\section*{Renner--Teller splitting in a $^5\Delta_g$ state: a model of FeCl$_2$}

\subsection*{Problem}

Model FeCl$_2$ as a linear, centrosymmetric molecule with an isolated $^5\Delta_g$ ground term. In units of $\hbar$, the electronic orbital angular momentum has the projection $\Lambda=\pm2$ on the molecular axis, and the spin has the projection $\Sigma=0,\pm1,\pm2$. Rotation and stretching are left out, and the electronic basis states $|\Lambda\rangle$ are taken to be independent of the bend. The doubly degenerate bend has the dimensionless amplitude $\rho$, the azimuth $\phi$, the quantum number $v$ and the axial angular momentum $l$. Define the signed quantum number $K=\Lambda+l$.

All energies are divided by $hc$ and given in cm$^{-1}$. The Hamiltonian is
\begin{equation}
H=H_0+b\rho^4+\eta\rho^4\left(e^{4i\phi}\,|{-2}\rangle\langle{+2}|+e^{-4i\phi}\,|{+2}\rangle\langle{-2}|\right),
\label{eq:H}
\end{equation}
\begin{equation}
H_0=\frac{\omega}{2}\left(-\nabla^2+\rho^2\right)+A\Lambda\Sigma ,
\end{equation}
where $\nabla^2$ acts on $x=\rho\cos\phi$ and $y=\rho\sin\phi$. The four parameters are assumed, so the results belong to the model and not to the real molecule:
\begin{itemize}
\item bending quantum $\omega=90$ cm$^{-1}$;
\item spin--orbit constant $A=-100$ cm$^{-1}$;
\item mean quartic constant $b=0.05$ cm$^{-1}$;
\item Renner--Teller constant $\eta=0.04$ cm$^{-1}$.
\end{itemize}

\begin{enumerate}
\item[(a)] Show that the leading coupling of $\Lambda=+2$ and $\Lambda=-2$ has the form used in Eq.~\eqref{eq:H}.
\item[(b)] Derive the levels to first order in the quartic terms, and find the lowest $v$ at which $\eta$ splits a pair of states.
\item[(c)] Evaluate the splittings for $\Sigma=0$ and $v\le4$.
\item[(d)] For $v=2$, $K=0$, find how much $\eta$ changes the interval of the pair when $\Sigma=1$ and when $\Sigma=2$.
\end{enumerate}

\subsection*{Solution}

\subsubsection*{(a) Form of the coupling}

The vibronic interaction does not act on spin, so it conserves $\Sigma$. It is invariant under a joint rotation of electrons and nuclei about the axis, so it conserves $K$. A change of $\Lambda$ from $+2$ to $-2$ must therefore raise $l$ by 4.

Expand the coupling as a power series in $q_\pm=x\pm iy=\rho e^{\pm i\phi}$. The monomial $q_+^mq_-^n$ changes $l$ by $m-n$, and the one of lowest degree with $m-n=4$ is
\begin{equation}
q_+^4=\rho^4e^{4i\phi}.
\end{equation}
We choose the relative phase of the two electronic states so that its coefficient $\eta$ is positive.

The elements diagonal in $\Lambda$ conserve $l$ and are thus series in $\rho^2$. Reflection in a plane containing the axis makes their spin-independent parts equal, which gives the common term $b\rho^4$ at the same degree as the coupling. For $\Sigma=0$ the eigenvalues of the potential matrix are $\omega\rho^2/2+(b\pm\eta)\rho^4$. Both are bounded below, because $b>\eta$.

\subsubsection*{(b) First-order levels}

From the Cartesian annihilation operators form $a_\pm=(a_x\mp ia_y)/\sqrt2$. Their number states $|n_+,n_-\rangle$ have $v=n_++n_-$ and $l=n_+-n_-$, so $l=-v,-v+2,\dots,v$. The eigenvalues of $H_0$ are $\omega(v+1)+2\Sigma A$ for $\Lambda=+2$ and $\omega(v+1)-2\Sigma A$ for $\Lambda=-2$. The coordinates become
\begin{equation}
q_+=a_+^\dagger+a_-,\qquad q_-=a_++a_-^\dagger .
\end{equation}

We take as a premise that the quartic matrix elements between different $v$ are small compared with the corresponding energy differences of $H_0$. First order then requires the diagonalisation of $H$ at fixed $v$, $K$ and $\Sigma$. Such a block contains at most two states: $\Lambda=+2$ with $l=K-2$, and $\Lambda=-2$ with $l=K+2$.

\paragraph{Off-diagonal element.} Since $a_+^\dagger$ and $a_-$ commute, the binomial theorem applies to $q_+^4$, and the term that conserves $v$ is $6(a_+^\dagger)^2a_-^2$. The $\Lambda=+2$ state has $n_+=(v+K-2)/2$ and $n_-=(v-K+2)/2$. The coupling element is therefore
\begin{equation}
\begin{aligned}
W&=6\eta\sqrt{(n_++1)(n_++2)\,n_-(n_--1)}\\
&=\frac32\,\eta\sqrt{(v^2-K^2)\left[(v+2)^2-K^2\right]} .
\end{aligned}
\label{eq:W}
\end{equation}

\paragraph{Diagonal elements.} The operator $\rho^2=q_+q_-$ equals $n_++n_-+1+a_+^\dagger a_-^\dagger+a_+a_-$. The squared norm of $\rho^2|n_+,n_-\rangle$ gives
\begin{equation}
\langle\rho^4\rangle=(v+1)^2+(n_++1)(n_-+1)+n_+n_-=\frac{3v^2+6v+4-l^2}{2}.
\end{equation}
Inserting $l=K\mp2$ and adding the spin--orbit energies, we find that the diagonal element for $\Lambda=+2$ minus that for $\Lambda=-2$ is
\begin{equation}
\delta=4\Sigma A+4bK .
\label{eq:delta}
\end{equation}

\paragraph{Eigenvalues.} The two levels of the block and their interval $D$ are
\begin{equation}
E_\pm=\omega(v+1)+\frac b2\left(3v^2+6v-K^2\right)\pm\frac D2,\qquad D=\sqrt{\delta^2+4|W|^2}.
\label{eq:D}
\end{equation}
They are unchanged when $K$ and $\Sigma$ both change sign, so we take $K\ge0$ from here on. For $\delta=0$ the interval is the pure Renner--Teller splitting,
\begin{equation}
2|W|=3\eta\sqrt{(v^2-K^2)\left[(v+2)^2-K^2\right]} .
\end{equation}

The condition $|l|\le v$ admits both states when $K\le v-2$, with $K$ and $v$ of equal parity. For positive $K=v$ or $K=v+2$, the $\Lambda=+2$ state has no partner of the same $v$. Equation~\eqref{eq:W} vanishes there, and the first-order energy does not contain $\eta$. All states with $v=0$ or $v=1$ are unpaired, so the first splitting appears at $v=2$, $K=0$.

\subsubsection*{(c) Splittings for $\Sigma=0$}

For $v=2$, $K=0$ we have $\delta=0$ and $W=12\eta$, so
\begin{equation}
D=24\eta=24\times 0.04\ \mathrm{cm^{-1}}=0.960\ \mathrm{cm^{-1}} .
\label{eq:first}
\end{equation}
For $v=3$, $K=1$ we have $\delta=4b$ and $W=12\sqrt3\,\eta$, so
\begin{equation}
D=\sqrt{\left(0.200\ \mathrm{cm^{-1}}\right)^2+4\left(0.831\ \mathrm{cm^{-1}}\right)^2}=1.67\ \mathrm{cm^{-1}} .
\end{equation}
Equations~\eqref{eq:W}--\eqref{eq:D} give the four pairs with $v\le4$:

\begin{center}
\begin{tabular}{cccccc}
\hline
$v$ & $K$ & $W/\eta$ & $2|W|$ (cm$^{-1}$) & $\delta$ (cm$^{-1}$) & $D$ (cm$^{-1}$)\\
\hline
2 & 0 & $12$ & 0.960 & 0 & 0.960\\
3 & 1 & $12\sqrt3$ & 1.66 & 0.200 & 1.67\\
4 & 0 & $36$ & 2.88 & 0 & 2.88\\
4 & 2 & $12\sqrt6$ & 2.35 & 0.400 & 2.39\\
\hline
\end{tabular}
\end{center}

For $K\ne0$ the interval exceeds $2|W|$, because the two partners have different $|l|$ and hence different values of $b\langle\rho^4\rangle$.

\subsubsection*{(d) Quenching by the spin--orbit gap}

For $K=0$, Eq.~\eqref{eq:delta} reduces to $\delta=4\Sigma A$. When $|\delta|\gg2|W|$, the expansion of Eq.~\eqref{eq:D} begins with $|\delta|+2|W|^2/|\delta|$, so the term linear in $\eta$ is quenched. The remaining term is of second order in $\eta$. Coupling to other $v$ enters at that order too and must be added.

The $\Lambda=+2$ member of the $v=2$ pair has the vibrational state $|0,2\rangle$, and
\begin{equation}
q_+^4|0,2\rangle=12\,|2,0\rangle+8\sqrt3\,|3,1\rangle+2\sqrt6\,|4,2\rangle .
\end{equation}
The three states on the right have $v=2,4,6$ and belong to $\Lambda=-2$. Their energy denominators are $\delta$, $\delta-2\omega$ and $\delta-4\omega$. Provided each is large in magnitude compared with its matrix element, second-order perturbation theory gives the shift
\begin{equation}
\epsilon(\delta)=24\eta^2\left[\frac{6}{\delta}+\frac{8}{\delta-2\omega}+\frac{1}{\delta-4\omega}\right].
\end{equation}
Exchanging $n_+$ with $n_-$ and reversing $\Lambda$ shows that the other member shifts by $\epsilon(-\delta)$. For the two members at $\Sigma=1$ and $\Sigma=2$, the smallest denominator has the magnitude 40 cm$^{-1}$, against a matrix element $2\sqrt6\,\eta$ of 0.196 cm$^{-1}$.

The shifts in $b$ and $b^2$ cancel in the interval, since both members have $|l|=2$. There is no term in $b\eta$, because the $\eta$ term changes $\Lambda$ and the $b$ term conserves it. Thus $D=|\delta+\epsilon(\delta)-\epsilon(-\delta)|$, and to second order
\begin{equation}
D-|\delta|=48\eta^2|\delta|\left[\frac{6}{\delta^2}+\frac{8}{\delta^2-4\omega^2}+\frac{1}{\delta^2-16\omega^2}\right].
\label{eq:second}
\end{equation}
The first term is the $2|W|^2/|\delta|$ found above.

For $\Sigma=1$ the gap is $|\delta|=400$ cm$^{-1}$, and
\begin{equation}
D-|\delta|=30.7\ \mathrm{cm^{-3}}\times 0.000133\ \mathrm{cm^{2}}=0.00409\ \mathrm{cm^{-1}} .
\end{equation}
For $\Sigma=2$ the gap is $|\delta|=800$ cm$^{-1}$, and
\begin{equation}
D-|\delta|=61.4\ \mathrm{cm^{-3}}\times 0.0000245\ \mathrm{cm^{2}}=0.00151\ \mathrm{cm^{-1}} .
\end{equation}

Numerical diagonalisation of Eq.~\eqref{eq:H} among the $K=0$ states with $v\le24$ gives $D=0.951$ cm$^{-1}$ for this pair at $\Sigma=0$. For $D-|\delta|$ it gives 0.00409 cm$^{-1}$ at $\Sigma=1$ and 0.00148 cm$^{-1}$ at $\Sigma=2$. The largest relative deviation of Eqs.~\eqref{eq:first} and \eqref{eq:second} from these values is 2.0\,\%.

The $\Sigma=0$ component of the model quintet has no spin--orbit gap and keeps the full first-order splitting of 0.960 cm$^{-1}$ at $v=2$, $K=0$. The gap $4\Sigma A$ reduces the Renner--Teller contribution to the interval to 0.43\,\% of that value for $|\Sigma|=1$ and to 0.16\,\% for $|\Sigma|=2$.

The plot below shows $D-|\delta|$ for the two-state block $v=2$, $K=0$ as the gap is varied at fixed $\eta=0.04$ cm$^{-1}$: it passes from the full splitting $2|W|$ to the quenched form $2|W|^2/|\delta|$ around $|\delta|=2|W|$. Both curves omit the coupling to $v=4$ and $v=6$, which matters once $|\delta|$ is comparable with $\omega$ and is resonant near $|\delta|=2\omega$ and $4\omega$. This coupling, included in Eq.~\eqref{eq:second}, is why the numerical points for $\Sigma=1$ and $\Sigma=2$ lie above the curves, by factors of 3.5 and 2.6.

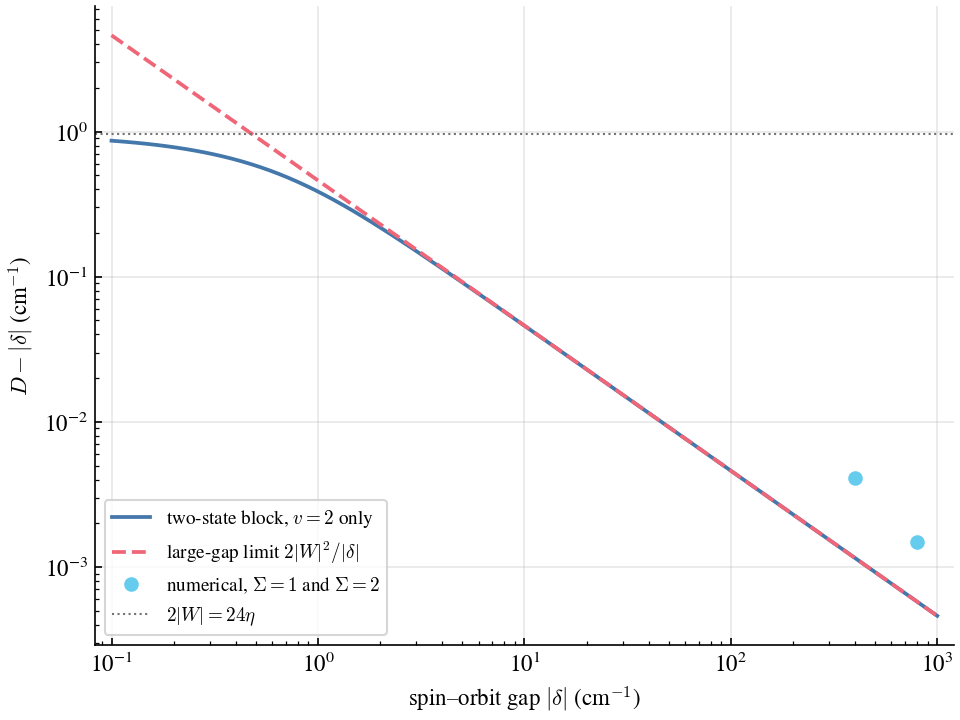

